## Velocity acceptance of a two-gap radio-frequency resonator

### Problem

A beam of As$^{3+}$ ions, of mass $m$ = 74.92 amu, charge $q=3e$ and kinetic energy $W_0$ = 1 MeV, enters a resonator driven at the frequency $f$ = 13.56 MHz. The resonator has three coaxial electrodes: a grounded entrance electrode, a driven tube and a grounded exit electrode. The two gaps have the same width $g$ and their centres are a distance $d$ apart, so that the tube has the length $d-g$. For this model resonator, assume a gap width $g$ = 15 mm and a tube voltage of amplitude $V$ = 20 kV.

Take the motion to be Newtonian and along the axis, and leave out space charge. Take the electric field to be quasi-static, uniform within each gap and zero inside the electrodes. In parts (a) to (d), evaluate the work done on an ion as if it crossed the resonator at its entrance velocity.

**(a)** Derive the energy gain as a function of the velocity and the arrival phase of the ion, and find its peak value over the phase.

**(b)** Find the shortest spacing $d$ that maximises the peak gain of the given beam. Calculate the tube length and the gain.

**(c)** With this geometry held fixed, find the entrance velocity that gives the largest peak gain. Find the velocity acceptance, defined as the interval around that velocity in which the peak gain is at least a fraction $\eta$ = 0.9 of its largest value.

**(d)** Suppose that the beam obtained its energy by falling from rest through a static voltage, and that As$^{2+}$ and As$^{+}$ ions fell through the same voltage. Find their peak gains, and the range of mass-to-charge ratios that lies within the acceptance.

**(e)** Check the constant-velocity result by integrating the equation of motion at the design velocity and at the two edges of the acceptance.

### Solution

#### (a) Energy gain

Let $z$ point along the beam, with $z=0$ at the middle of the tube. The first gap is centred at $z=-d/2$ and the second at $z=+d/2$. Write the potential of the tube relative to ground as

$$
U(t)=V\sin(\omega t+\varphi),\qquad \omega=2\pi f ,
$$

and choose $t=0$ as the instant at which an ion moving at its entrance velocity $v$ would pass $z=0$. The constant $\varphi$ is then the arrival phase of that ion.

Along the beam the potential goes from $0$ to $U$ in the first gap and from $U$ back to $0$ in the second. The axial field is minus the gradient of the potential, so

$$
E_z=\begin{cases}-U(t)/g, & |z+d/2|<g/2,\\[2pt] +U(t)/g, & |z-d/2|<g/2,\end{cases}
\tag{1}
$$

and $E_z=0$ elsewhere. The energy gain is the work $\Delta W=q\int E_z\,dz$, with the field taken at the time when the ion is at $z$. The field is proportional to $V$, and the change that it makes in the arrival time at each point begins at first order in $V$. Setting $t=z/v$ therefore gives the gain to first order in $qV/W$, where $W=mv^2/2$ is the entrance energy.

With $\beta=v/c$ and the free-space wavelength $\lambda=c/f$, the ion travels the distance $\beta\lambda=v/f$ in one period. Its phase advances as $\omega t=kz$, where $k=\omega/v=2\pi/(\beta\lambda)$. For a gap centred at $z_c$,

$$
\frac1g\int_{z_c-g/2}^{z_c+g/2}\sin(kz+\varphi)\,dz
=\frac{\cos(kz_c+\varphi-kg/2)-\cos(kz_c+\varphi+kg/2)}{kg}
=T\sin(kz_c+\varphi),
$$

where

$$
T=\frac{\sin x}{x},\qquad x=\frac{kg}{2}=\frac{\pi g}{\beta\lambda}.
\tag{2}
$$

The transit-time factor $T$ accounts for the change of the field while the ion crosses one gap. Define also half of the phase advance between the gap centres,

$$
\theta=\frac{kd}{2}=\frac{\pi d}{\beta\lambda}.
$$

Adding the two gaps with the signs of Eq. (1) gives

$$
\Delta W=qVT\,[\sin(\varphi+\theta)-\sin(\varphi-\theta)]
=2qV\,T\sin\theta\,\cos\varphi .
\tag{3}
$$

The gain is greatest at $\varphi=0$ if $T\sin\theta$ is positive, and at $\varphi=\pi$ if it is negative. In either case the peak gain is

$$
\boxed{\;\Delta W_{\rm pk}=2qV\left|\sin\frac{\pi d}{\beta\lambda}\;\frac{\sin x}{x}\right|\;}
\tag{4}
$$

In the static limit $\omega\to0$ the angle $\theta$ and the gain both vanish, as they must for an ion that moves between two grounded electrodes in an electrostatic field.

#### (b) Spacing and gain for the design beam

At a given velocity and gap width, $T$ does not depend on $d$. The peak gain is therefore largest when $|\sin\theta|=1$, that is, when $d$ is an odd multiple of $\beta\lambda/2$. The shortest such spacing is

$$
d=\frac{\beta_0\lambda}{2}=\frac{v_0}{2f},
\tag{5}
$$

provided that it exceeds $g$. The subscript 0 marks the design beam, for which

$v_0^2=2W_0/m$ = 2 × (1.602 × 10⁻¹³ J)/(1.244 × 10⁻²⁵ kg) = 2.576 × 10¹² m²/s².

Thus $v_0$ = 1.605 × 10⁶ m/s and $\beta_0$ = 0.005353. With $\lambda$ = 22.11 m, the distance travelled in one period is $\beta_0\lambda$ = 118.4 mm, and

$d$ = (118.4 mm)/2 = **59.2 mm**.

The tube length is $d-g$ = **44.2 mm**. Equation (2) gives

$x_0$ = π × (15 mm)/(118.4 mm) = 0.398, and $T_0$ = 0.974.

The peak gain is

$\Delta W_{\rm pk}=2qVT_0$ = 2 × 3$e$ × (20 kV) × 0.974 = **117 keV**.

An ion with $\varphi=0$ passes the centre of the first gap when $U=-V$ and is drawn into the tube. It reaches the centre of the second gap half a period, or 36.9 ns, later, when $U=+V$, and is pushed out. Each gap contributes $qVT_0$ = 58.4 keV, and the ion leaves with 1.117 MeV. The expansion parameter of the calculation is $\varepsilon=qV/W_0$ = 0.060.

#### (c) Best velocity and velocity acceptance

Now fix $d$ at the value of Eq. (5) and vary the entrance velocity. Introduce $u=v/v_0$ and the geometric ratio $r=g/d$ = 0.253. Then $\theta=\pi/(2u)$ and $x=r\theta$, and Eq. (4) becomes

$$
\Delta W_{\rm pk}=2qV\,|G|,\qquad
G=\sin\theta\,\frac{\sin r\theta}{r\theta},\qquad
\theta=\frac{\pi}{2u}.
\tag{6}
$$

The gain factor $G$ tends to zero as $u\to\infty$. It also vanishes at $u=1/2$, where the ion takes a full period between the gap centres and the two contributions cancel. For As$^{3+}$ this zero lies at $W_0/4$ = 250 keV. Since $r<1$, $G$ is positive throughout the interval $0<\theta<\pi$ between these zeros, which contains the design velocity. On this interval

$$
\frac{d\ln G}{d\theta}=\cot\theta+r\cot r\theta-\frac1\theta ,
\qquad
\frac{d^2\ln G}{d\theta^2}=-\frac{1}{\sin^2\theta}-\frac{r^2}{\sin^2 r\theta}+\frac1{\theta^2}.
$$

The second derivative is negative because $\sin\theta<\theta$. Hence $G$ has a single maximum on the interval, and it takes each smaller positive value twice. The maximum lies at the root $\theta_*$ of

$$
\cot\theta_*=\frac1{\theta_*}-r\cot r\theta_* .
\tag{7}
$$

At $\theta=\pi/2$ the logarithmic derivative equals $(2/\pi)(x_0\cot x_0-1)$, which is negative for $0<x_0<\pi/2$. It follows that $\theta_*<\pi/2$: the best velocity for a given resonator is higher than the velocity for which its spacing is best. The reason is that $\sin\theta$ is stationary at $u=1$, whereas $T$ is still rising with velocity there.

For narrow gaps the right side of Eq. (7) is $r^2\theta_*/3+O(r^4)$. Putting $\theta_*=\pi/2-\delta$ makes the left side $\tan\delta$, so that $\delta=\pi r^2/6+O(r^4)$ and

$$
u_*=\frac{\pi}{2\theta_*}=1+\frac{r^2}{3}+O(r^4).
\tag{8}
$$

The two optima thus coincide in the limit of thin gaps, in which $T$ does not vary with velocity. For the present resonator the first two terms of Eq. (8) give 1.0214. The numerical root of Eq. (7) is $\theta_*$ = 1.538 rad, which gives $u_*$ = 1.0216. The best velocity is **1.640 × 10⁶ m/s**, corresponding to an entrance energy of 1.044 MeV. The gain factor there is $G_*$ = 0.9743, against $T_0$ = 0.9738 at the design velocity.

The edges $u_-$ and $u_+$ of the acceptance follow from the two roots of

$$
\sin\theta\,\frac{\sin r\theta}{r\theta}=\eta\,G_* ,\qquad 0<\theta<\pi .
\tag{9}
$$

For thin gaps, $r\to0$, this reduces to $\sin\theta=\eta$, with the solutions

$$
u_-=\frac{\pi}{2(\pi-\arcsin\eta)},\qquad u_+=\frac{\pi}{2\arcsin\eta}.
\tag{10}
$$

These are 0.777 and 1.40. The two angles lie symmetrically about $\pi/2$, but $u$ is inversely proportional to $\theta$, so the interval reaches farther on the fast side than on the slow side. Solving Eq. (9) numerically with the actual value of $r$ moves both edges upward:

| Point | $\theta$ (rad) | $u$ | $v$ (km/s) | $W$ (MeV) | $\Delta W_{\rm pk}$ (keV) |
|---|---|---|---|---|---|
| Lower edge | 1.99 | 0.791 | 1269 | 0.626 | 105 |
| Maximum | 1.54 | 1.02 | 1640 | 1.04 | 117 |
| Upper edge | 1.09 | 1.44 | 2305 | 2.06 | 105 |

The velocity acceptance of the model resonator extends from **0.791 $v_0$ to 1.44 $v_0$**. For As$^{3+}$ this is the range of entrance energies from **0.626 MeV to 2.06 MeV**. Equation (9) contains neither $V$ nor $q$ nor $m$, so the acceptance in $u$ is fixed by $r$ and $\eta$.

#### (d) Other charge states

The static voltage that gives As$^{3+}$ its energy is

$U_0=W_0/(3e)$ = (1 MeV)/(3$e$) = 333 kV.

An ion of mass $m'$ and charge $ne$ that falls from rest through $U_0$ has the energy $W=neU_0$ and the velocity $\sqrt{2neU_0/m'}$. Its reduced velocity and its fractional peak gain are

$$
u=\sqrt{\frac{n/m'}{3/m}},\qquad
\frac{\Delta W_{\rm pk}}{W}=\frac{2V}{U_0}\,|G| .
\tag{11}
$$

For arsenic, $m'=m$ and $u=\sqrt{n/3}$. Equation (6), with $q=ne$, gives the following values.

| Ion | $W$ (keV) | $u$ | $G$ | $G/G_*$ | $\Delta W_{\rm pk}$ (keV) |
|---|---|---|---|---|---|
| As$^{3+}$ | 1000 | 1 | 0.974 | 0.999 | 117 |
| As$^{2+}$ | 667 | 0.816 | 0.902 | 0.925 | 72.1 |
| As$^{+}$ | 333 | 0.577 | 0.377 | 0.387 | 15.1 |

The As$^{2+}$ ions lie inside the acceptance. The As$^{+}$ ions lie outside it, between the lower edge and the zero at $u=1/2$.

The steep rise of $G$ from this zero, followed by a broad maximum and a slow decline, is seen in the plot of Eq. (6) against $u$ at fixed $r$ = 0.253, where the thin-gap curve lies higher because it lacks the factor $T$. The curve of the model resonator stays above the level $\eta G_*$ = 0.877 from $u_-$ = 0.791 to $u_+$ = 1.44. The points mark the three charge states: As$^{3+}$ is close to the maximum, As$^{2+}$ is just above that level, and As$^{+}$ is far down the steep side.

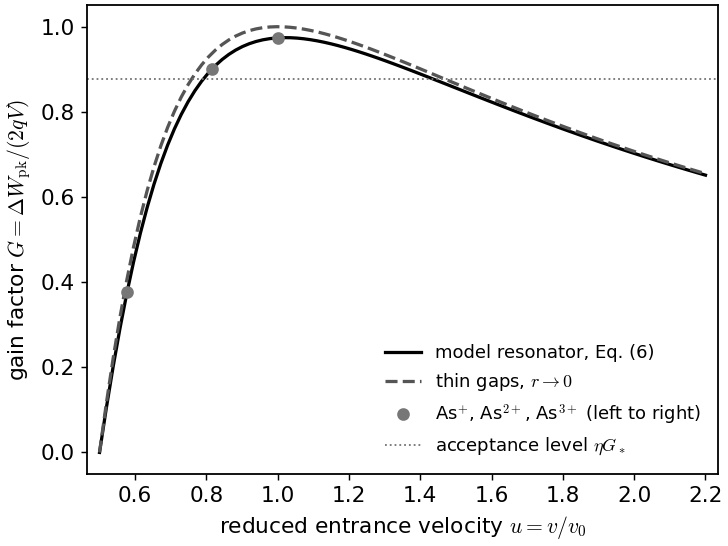

By Eq. (11), the condition $u_-\le u\le u_+$ is equivalent to

$$
\frac{m}{3u_+^2}\le\frac{m'}{n}\le\frac{m}{3u_-^2}.
$$

The accepted values of $m'/n$ run from **12.1 amu to 39.9 amu**, around the design value of 25.0 amu. Every ion from the same static voltage whose mass per charge lies in this range receives, at its best phase, at least the fraction $\eta$ of the largest gain per charge. The velocity dependence of the peak gain in this resonator therefore does not discriminate against As$^{2+}$ at the level $\eta$. Two ions with the same $m'/n$ have the same $u$ and the same fractional gain, whatever their masses.

#### (e) Integration of the equation of motion

Let the velocity now change within the resonator. Use the phase $\psi=\omega t+\varphi$ as the time variable, with the scaled position $\zeta=\omega z/v_0$ and the scaled instantaneous velocity $w=d\zeta/d\psi$, which equals $u$ at the entrance. In these variables each gap has the width $2x_0$ and the tube has the length $\pi-2x_0$. Newton's law with the field of Eq. (1) becomes

$$
\frac{dw}{d\psi}=s\,a\sin\psi,\qquad
a=\frac{qV}{mg\omega v_0}=\frac{\varepsilon}{4x_0},
$$

where $s=-1$ in the first gap and $s=+1$ in the second. For As$^{3+}$, $a$ = 0.0377. An ion that enters a gap at the phase $\psi_i$ with the velocity $w_i$ has, by two integrations,

$$
w=w_i+sa\,(\cos\psi_i-\cos\psi),
\tag{12}
$$

$$
\zeta-\zeta_i=(w_i+sa\cos\psi_i)(\psi-\psi_i)-sa\,(\sin\psi-\sin\psi_i).
\tag{13}
$$

The exit phase is the root of Eq. (13) with $\zeta-\zeta_i=2x_0$, and Eq. (12) then gives the exit velocity. Each gap changes $w$ by at most $2a$. Since $u_->4a$, the ion keeps moving forward in all three cases and the root is unique.

Take $\varphi=0$, the best phase according to Eq. (3). The ion then enters the first gap at $\psi_i=-(\pi/2+x_0)/u$. It leaves that gap with a velocity $w_t$, which it keeps inside the tube while the phase advances by $(\pi-2x_0)/w_t$. A second use of Eqs. (12) and (13) gives the final velocity $w_f$, and the gain is $\Delta W=W_0(w_f^2-u^2)$.

| Entrance | $u$ | $w_t$ | $w_f$ | Integrated gain (keV) | Eq. (4) (keV) | Difference (%) |
|---|---|---|---|---|---|---|
| Lower edge | 0.7910 | 0.8235 | 0.8568 | 108.51 | 105.23 | 3.12 |
| Design | 1 | 1.0288 | 1.0568 | 116.78 | 116.85 | -0.07 |
| Upper edge | 1.4365 | 1.4547 | 1.4724 | 104.50 | 105.23 | -0.70 |

The last column is the integrated gain minus the value of Eq. (4), relative to that value. At the lower edge the first gap brings the velocity closer to $u_*$, and the integrated gain exceeds the constant-velocity value. At the upper edge the first gap takes the velocity farther from $u_*$, and the integrated gain falls short of it. For the assumed amplitude and gap width, Eq. (4) agrees with the integrated gain to better than 1 % at the design velocity and to better than 5 % at both edges of the acceptance.